# Static pair weights as chord slopes

In the static response of independent electrons, states $n$ and $m$ with energies $\varepsilon$ and occupations $f$ enter with the weight $w_{nm}=(f_n-f_m)/(\varepsilon_n-\varepsilon_m)$, multiplied by matrix elements. Here $f$ is the Fermi-Dirac function at $k_BT=0.05$ hartree, and $n$ stays 0.20 hartree below the chemical potential $\mu$ while its partner moves.

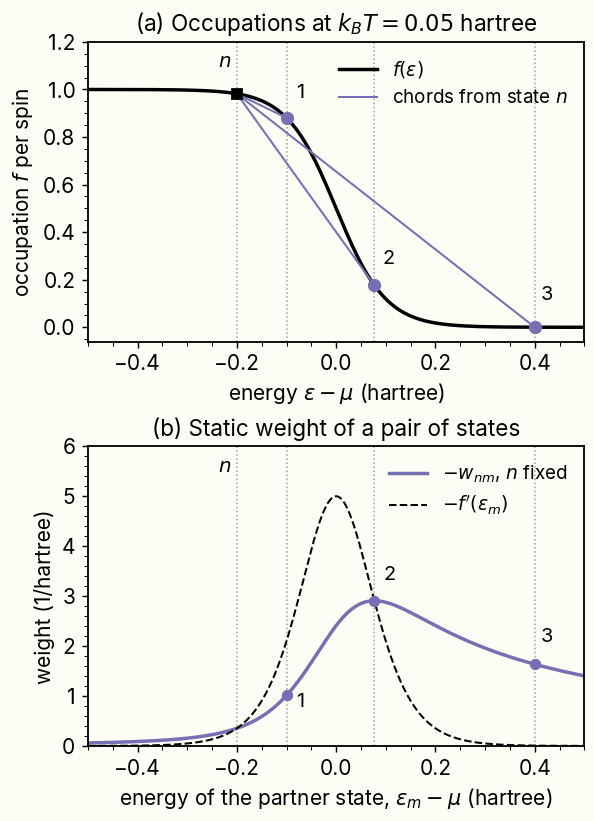

**Upper panel.** A black curve of occupation against energy falls from one to zero, steepest at $\mu$. A black square marks $n$, at occupation 0.98. Three straight blue-violet chords run from it to circles on the curve:

- 1, at −0.10 hartree, occupation 0.88
- 2, near +0.08 hartree, occupation 0.18
- 3, at +0.40 hartree, occupation almost zero

Chord 2 meets the curve as a tangent.

**Lower panel.** Dotted vertical lines carry the same energies down. The solid blue-violet curve, $-w_{nm}$, rises from near zero to a rounded maximum at 2, then declines slowly through 3. The dashed black curve, $-f'(\varepsilon_m)$, is a narrow, symmetric peak at $\mu$, 5 hartree⁻¹ high. The two curves meet at $n$ and at 2.

**What it means.** Each solid-curve height is a chord's downward slope. Chord 1 gives $0.10/0.10\approx1.0$ hartree⁻¹; chord 3 gives $0.98/0.60\approx1.6$ hartree⁻¹. The pair with six times the energy separation has the larger weight, because its occupation difference is about ten times larger.

The meeting at $n$ is the coincidence limit: the chord shrinks to a tangent, and the equilibrium weight becomes $f'(\varepsilon_n)$.

Between the meetings, the dashed curve lies above the solid one: the local slope is steeper than the chord, so moving the partner upward steepens the chord. Beyond 2 the order reverses. Tangency therefore fixes the strongest partner, and the height at 2 is the largest weight available to this $n$.

No chord rises, since $f$ never increases with energy. Hence $w_{nm}\le0$ for every pair, which keeps all eigenvalues of the symmetrized static random-phase dielectric matrix at or above one.